\section*{How a uniaxial crystal pushes on its cell: stress in the self-consistent harmonic approximation}

The vibrations of its atoms contribute to the stress that a crystal exerts on a fixed cell. The pressures along the $c$ axis and in the basal plane, together with the elastic constants, determine the strains of the released crystal. This guide derives the pressure tensor, then changes one condition at a time. At each stop, write down a sign and a rough size before reading on.

\subsection*{1. The pressure tensor}

Let $U$ be the Born--Oppenheimer energy of $N$ atoms in volume $V$, and let $f_{s}=-\partial U/\partial R_{s}$ be the force on atom $s$. The trial state is the thermal equilibrium state of a harmonic Hamiltonian with centroids $\mathcal R_s$ and positive definite force constants $\Phi$. Displacements are $u_s=R_s-\mathcal R_s$, with covariance $A_{ij}=\langle u_iu_j\rangle$, where $i$ and $j$ each stand for an atom and a direction. The functional to be made stationary is
\begin{equation}
F=\langle K\rangle+\langle U\rangle-TS ,
\end{equation}
with $K$ the kinetic energy and $S$ the entropy of the trial state. Pressure is positive in compression and is defined through a symmetric strain $\varepsilon$ by
\begin{equation}
\delta F=-V\sum_{ab}P_{ab}\,\varepsilon_{ab}.
\end{equation}

\textbf{Stop and predict.} Under strain, the optimal $\Phi$ changes too. Does that change enter $P_{ab}$?

It does not. $F$ is stationary in $\Phi$ and in the centroids, so their response contributes nothing at first order. We may keep $\Phi$ fixed and move the centroids to $(1+\varepsilon)\mathcal R_s$. Then $\langle K\rangle$ and $S$ stay fixed, and the explicit strain dependence sits in $\langle U\rangle$. The atoms move to
\begin{equation}
(1+\varepsilon)\mathcal R_s+u_s=(1+\varepsilon)(\mathcal R_s+u_s)-\varepsilon u_s .
\end{equation}
The first part is a homogeneous strain of the whole configuration, whose energy change defines the Born--Oppenheimer pressure $P^{\rm BO}_{ab}$. The second part shifts each atom by $-\varepsilon u_s$ against its force and costs $\sum_{s,ab} f_{sa}\varepsilon_{ab}u_{sb}$. Averaging and keeping the symmetric part gives
\begin{equation}
P_{ab}=\langle P^{\rm BO}_{ab}\rangle-\frac{1}{2V}\sum_s\langle u_{sa}f_{sb}+u_{sb}f_{sa}\rangle .
\end{equation}

\textbf{Stop and predict.} Is the second term, with its minus sign, a positive or a negative pressure?

To find out, write $F=F_{\rm H}(\Phi)+\langle U\rangle-\frac12\sum_{ij}\Phi_{ij}A_{ij}$, where $F_{\rm H}$ is the free energy of the trial oscillators measured from the energy at their centroids. Since $\partial F_{\rm H}/\partial\Phi_{ij}=\frac12A_{ij}$ for independent matrix entries, and a Gaussian average obeys $\delta\langle U\rangle=\frac12\sum_{ij}\langle\partial_i\partial_jU\rangle\,\delta A_{ij}$, the functional is stationary when
\begin{equation}
\Phi_{ij}=\langle\partial_i\partial_jU\rangle .
\end{equation}
Gaussian integration by parts then gives $\langle u_if_j\rangle=-(A\Phi)_{ij}=-\langle u_i(\Phi u)_j\rangle$. In the trial equilibrium state the mean of $u_ip_j$ is constant in time, so $\langle u_i(\Phi u)_j\rangle=\langle p_ip_j\rangle/m_i$. Hence, at the minimum,
\begin{equation}
P_{ab}=\langle P^{\rm BO}_{ab}\rangle+\frac1V\sum_s\frac{\langle p_{sa}p_{sb}\rangle}{m_s}.
\end{equation}
The second term is a positive kinetic pressure. Its trace is $2\langle K\rangle/V$, and its contribution to the mean pressure, one third of the trace, is $\frac{2}{3}\langle K\rangle/V$. In the classical limit $\langle p_{sa}p_{sb}\rangle=m_sk_BT\delta_{ab}$, so this contribution becomes $Nk_BT/V$ and is isotropic.

\subsection*{2. A model contact metal}

Take a model hexagonal contact metal in which each atom moves in its own uniaxial well. All material parameters below are assumed. The in-plane strains are equal, $\varepsilon_{xx}=\varepsilon_{yy}=e_a$, and $\varepsilon_{zz}=e_c$. The vibrational part of the energy per atom is
\begin{equation}
U_1=\tfrac12k_a(u_x^2+u_y^2)+\tfrac12k_cu_z^2+\tfrac{\lambda}{24}u_z^4 ,
\end{equation}
\begin{equation}
k_a=\kappa_a(1-2b_1e_a-b_2e_c),\qquad k_c=\kappa_c(1-2b_3e_a-b_4e_c),
\end{equation}
with $\lambda$ independent of strain. The assumed values are $m=$ 50 amu, atomic volume $v=$ 15 \AA$^{3}$, $\kappa_a=$ 5 eV\,\AA$^{-2}$, $\kappa_c=$ 1 eV\,\AA$^{-2}$, $\lambda=$ 100 eV\,\AA$^{-4}$, and $b_1,b_2,b_3,b_4=$ 3, 2, 2, 8. The reference temperature is 300 K.

The well is even in $u$, so the centroid stays at the site. With $A_a=\langle u_x^2\rangle$ and $A_c=\langle u_z^2\rangle$, the Gaussian moment $\langle u_z^4\rangle=3\langle u_z^2\rangle^2$ gives
\begin{equation}
\langle U_1\rangle=k_aA_a+\tfrac12k_cA_c+\tfrac{\lambda}{8}A_c^2,\qquad
\Phi_a=k_a,\qquad \Phi_c=k_c+\tfrac{\lambda}{2}A_c .
\end{equation}
At zero strain define
\begin{equation}
g=\frac{\lambda k_BT}{2\kappa_c^2},\quad
w=\frac{\hbar}{k_BT}\sqrt{\frac{\kappa_c}{m}},\quad
w_a=\frac{\hbar}{k_BT}\sqrt{\frac{\kappa_a}{m}},\quad
y=\frac{\Phi_c}{\kappa_c}.
\end{equation}
The scaled fluctuations $\theta_a=\kappa_aA_a/k_BT$ and $\theta_c=\kappa_cA_c/k_BT$ are
\begin{equation}
\theta_a=\frac{w_a}{2}\coth\frac{w_a}{2},\qquad
\theta_c=\frac{w}{2\sqrt y}\coth\frac{w\sqrt y}{2},\qquad
y=1+g\,\theta_c .
\end{equation}

\textbf{Stop and predict.} Which part of the potential energy sets the thermal pressure?

At fixed $u$, the strain acts through $k_a$ and $k_c$. A change of $e_a$ strains two axes, so $P_a=-(1/2v)\,\partial F/\partial e_a$ while $P_c=-(1/v)\,\partial F/\partial e_c$, with $F$ taken per atom. Therefore
\begin{equation}
P_a=\frac{k_BT}{v}\left(b_1\theta_a+\tfrac12b_3\theta_c\right),\qquad
P_c=\frac{k_BT}{v}\left(b_2\theta_a+\tfrac12b_4\theta_c\right).
\end{equation}
These are the full thermal pressures, including zero-point motion. The general result splits them. Along $c$ the kinetic part is $\Phi_cA_c/v=k_BTy\theta_c/v$, and the rest is $\langle P^{\rm BO}_{c}\rangle$.

At the reference condition $y=$ 1.75, so the quartic term has raised the $c$-axis force constant above $\kappa_c$. The pressures are $P_a=$ 1.03 GPa and $P_c=$ 1.22 GPa. Of $P_c$, 0.281 GPa is kinetic and 0.942 GPa is the averaged Born--Oppenheimer part. An average of $P^{\rm BO}$ alone would miss the kinetic share.

To turn pressure into expansion, let the static energy per atom be
\begin{equation}
v\left[(C_{11}+C_{12})e_a^2+2C_{13}e_ae_c+\tfrac12C_{33}e_c^2\right],
\end{equation}
with assumed $C_{11}+C_{12}=$ 240 GPa, $C_{13}=$ 60 GPa and $C_{33}=$ 180 GPa. To first order in the thermal pressures, a free crystal obeys
\begin{equation}
(C_{11}+C_{12})e_a+C_{13}e_c=P_a,\qquad 2C_{13}e_a+C_{33}e_c=P_c ,
\end{equation}
\begin{equation}
e_a=\frac{C_{33}P_a-C_{13}P_c}{D},\quad
e_c=\frac{(C_{11}+C_{12})P_c-2C_{13}P_a}{D},\quad
D=(C_{11}+C_{12})C_{33}-2C_{13}^2 .
\end{equation}
Strains are counted from the static minimum. The reference values are $e_a=$ 0.312\,\% and $e_c=$ 0.471\,\%.

\subsection*{3. A tool for quick estimates}

In the classical limit $\theta_a=1$ and $\theta_c=1/y$, so $y^2-y=g$ and
\begin{equation}
y_0=\tfrac12\left(1+\sqrt{1+4g}\right).
\end{equation}
Because $A_c=2\kappa_c(y-1)/\lambda$, differentiation gives
\begin{equation}
\frac{\partial\ln A_c}{\partial\ln T}=n,\qquad
\frac{\partial\ln A_c}{\partial\ln\lambda}=n-1,\qquad
n=\frac{y_0}{2y_0-1}.
\end{equation}
For $\lambda>0$ we have $y_0>1$, hence $\frac12<n<1$. The fluctuation grows more slowly than $T$, because a wider distribution samples a stiffer well. At the reference condition $n=$ 0.701.

\subsection*{4. First change: double the temperature}

The clamped cell is heated from 300 K to 600 K.

\textbf{Stop and predict.} Do $P_a$ and $P_c$ double? Which grows by the larger factor?

\textit{Reasoning.} Both pressures are weighted sums of $A_a$ and $A_c$ with positive weights, so both rise. Classically $A_a$ doubles, while $A_c$ grows by about $2^n$ if $n$ is held at its starting value. The pressure $P_c$ leans more heavily on $A_c$, so it should grow by the smaller factor. The classical estimate is
\begin{equation}
\frac{P_c'}{P_c}\approx\frac{2b_2+\frac12b_4\,2^n/y_0}{b_2+\frac12b_4/y_0},
\end{equation}
which gives 1.80. Replacing $b_2,b_4$ by $b_1,b_3$ gives 1.94 for the plane.

\textit{Calculation.} Solving again for $y$ gives factors of 1.75 for $P_c$ and 1.87 for $P_a$. Neither pressure doubles, and the order is as predicted. In the released crystal the ratio $e_c/e_a$ falls from 1.51 to 1.28: heating makes this model's total expansion less anisotropic.

\subsection*{5. Second change: double the quartic coefficient}

Return to 300 K and replace $\lambda$ by $2\lambda$.

\textbf{Stop and predict.} The well is now more anharmonic. Does the thermal pressure rise or fall? What happens to the kinetic part?

\textit{Reasoning.} The strain acts on $k_a$ and $k_c$, and $\lambda$ does not depend on it. A larger $\lambda$ narrows the distribution along $c$, so $A_c$ falls by about the factor $2^{n-1}$, and both pressures fall. For $P_c$ the classical estimate is a change of −10.0\,\%. The kinetic part cannot follow this fall: classically it is $k_BT/v$ whatever the well. With quantum motion it rises, because the oscillator is stiffer and $(x/2)\coth(x/2)$ increases with $x=\hbar\sqrt{\Phi_c/m}/k_BT$.

\textit{Calculation.} $P_c$ changes by −10.5\,\% and $P_a$ by −3.12\,\%. The kinetic part along $c$ moves from 0.2812 GPa to 0.2824 GPa. The loss of $P_c$ therefore lies in $\langle P^{\rm BO}_c\rangle$.

The averaged Born--Oppenheimer (BO) part of $P_c$ falls as $\lambda$ grows, whereas the kinetic part stays almost level. The figure shows both parts and their sum for the clamped cell at 300 K, with all other parameters at their reference values. The total runs nearly parallel to the Born--Oppenheimer part, and the doubling considered here is the step from 100 to 200 eV\,\AA$^{-4}$.

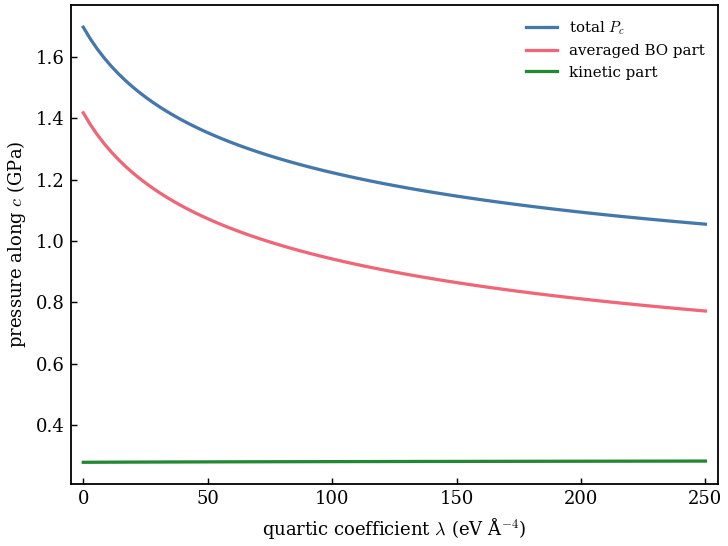

\textbf{Stop and predict.} Both pressures have fallen. Must both free strains fall?

\textit{Reasoning.} They need not. With $A_a$ unchanged, the change of in-plane strain is
\begin{equation}
\delta e_a=\frac{\kappa_c\,\delta A_c}{2vD}\left(C_{33}b_3-C_{13}b_4\right).
\end{equation}
Here $C_{33}b_3<C_{13}b_4$ and $\delta A_c<0$, so $e_a$ rises. The crystal stretches less along $c$, and the elastic coupling $C_{13}$ pulls the plane inward less strongly. This outweighs the loss of $P_a$.

\textit{Calculation.} $e_a$ goes from 0.312\,\% to 0.317\,\%, while $e_c$ goes from 0.471\,\% to 0.396\,\%.

\subsection*{6. Third change: halve the atomic mass}

Restore $\lambda$ and replace $m$ by $m/2$, leaving the potential unchanged.

\textbf{Stop and predict.} Lighter atoms move faster. Does the pressure double, halve, or change in some other way?

\textit{Reasoning.} In the classical limit neither $\theta_a$ nor $\theta_c$ contains the mass, so the pressure would not change at all. The effect is quantum. Expanding $(x/2)\coth(x/2)=1+x^2/12+\dots$ gives $\theta_a\approx1+w_a^2/12$. Along $c$ the self-consistency condition becomes $y\approx1+g/y+gw^2/12$. Solving for the small shift gives
\begin{equation}
\theta_c\approx\frac1{y_0}+\frac{n\,w^2}{12}.
\end{equation}
The factor $n<1$ is the self-consistent stiffening at work again. Halving the mass doubles $w^2$ and $w_a^2$, which adds
\begin{equation}
\delta P_a\approx\frac{k_BT}{12v}\left(b_1w_a^2+\tfrac12b_3nw^2\right),\qquad
\delta P_c\approx\frac{k_BT}{12v}\left(b_2w_a^2+\tfrac12b_4nw^2\right).
\end{equation}
Both are positive. The estimates are 0.0452 GPa in the plane and 0.0369 GPa along $c$. The plane gains more because $(b_1-b_2)w_a^2>\frac12(b_4-b_3)nw^2$.

\textit{Calculation.} The full equations give increases of 0.0439 GPa and 0.0359 GPa.

\subsection*{7. Fourth change: hold the basal plane}

Return to the reference atoms and bond the metal to a rigid substrate that fixes $e_a=0$. The $c$ axis remains free.

\textbf{Stop and predict.} Is the expansion along $c$ larger or smaller than in the free crystal?

\textit{Reasoning.} In the free crystal $C_{33}e_c=P_c-2C_{13}e_a$. Since $e_a$ and $C_{13}$ are positive, in-plane expansion reduces $e_c$. Holding the plane removes this reduction:
\begin{equation}
e_c^{\rm held}=\frac{P_c}{C_{33}}=e_c+\frac{2C_{13}}{C_{33}}e_a .
\end{equation}
The gain should be 0.208\,\% in strain.

\textit{Calculation.} The $c$-axis strain rises from 0.471\,\% to 0.679\,\%. The plane retains a pressure $P_a-C_{13}e_c^{\rm held}=$ 0.624 GPa, so the metal is in in-plane compression.

\subsection*{8. The responses side by side}

For the free crystal:

\begin{center}
\begin{tabular}{lcccc}
Condition & $P_a$ (GPa) & $P_c$ (GPa) & $e_a$ (\%) & $e_c$ (\%)\\
\hline
Reference & 1.03 & 1.22 & 0.312 & 0.471\\
$T$ doubled & 1.93 & 2.13 & 0.610 & 0.779\\
$\lambda$ doubled & 0.999 & 1.09 & 0.317 & 0.396\\
$m$ halved & 1.08 & 1.26 & 0.328 & 0.481
\end{tabular}
\end{center}

Here $P_a$ and $P_c$ are the thermal pressures of the clamped cell, and $e_a$ and $e_c$ are the strains after release.

Each row follows from the answers to three questions. How does the change alter the fluctuations $A_a$ and $A_c$? How strongly does each strain act on the energy at fixed displacement? How do the elastic constants share the resulting pressures between the axes? The first two give the stress, and the third gives the expansion.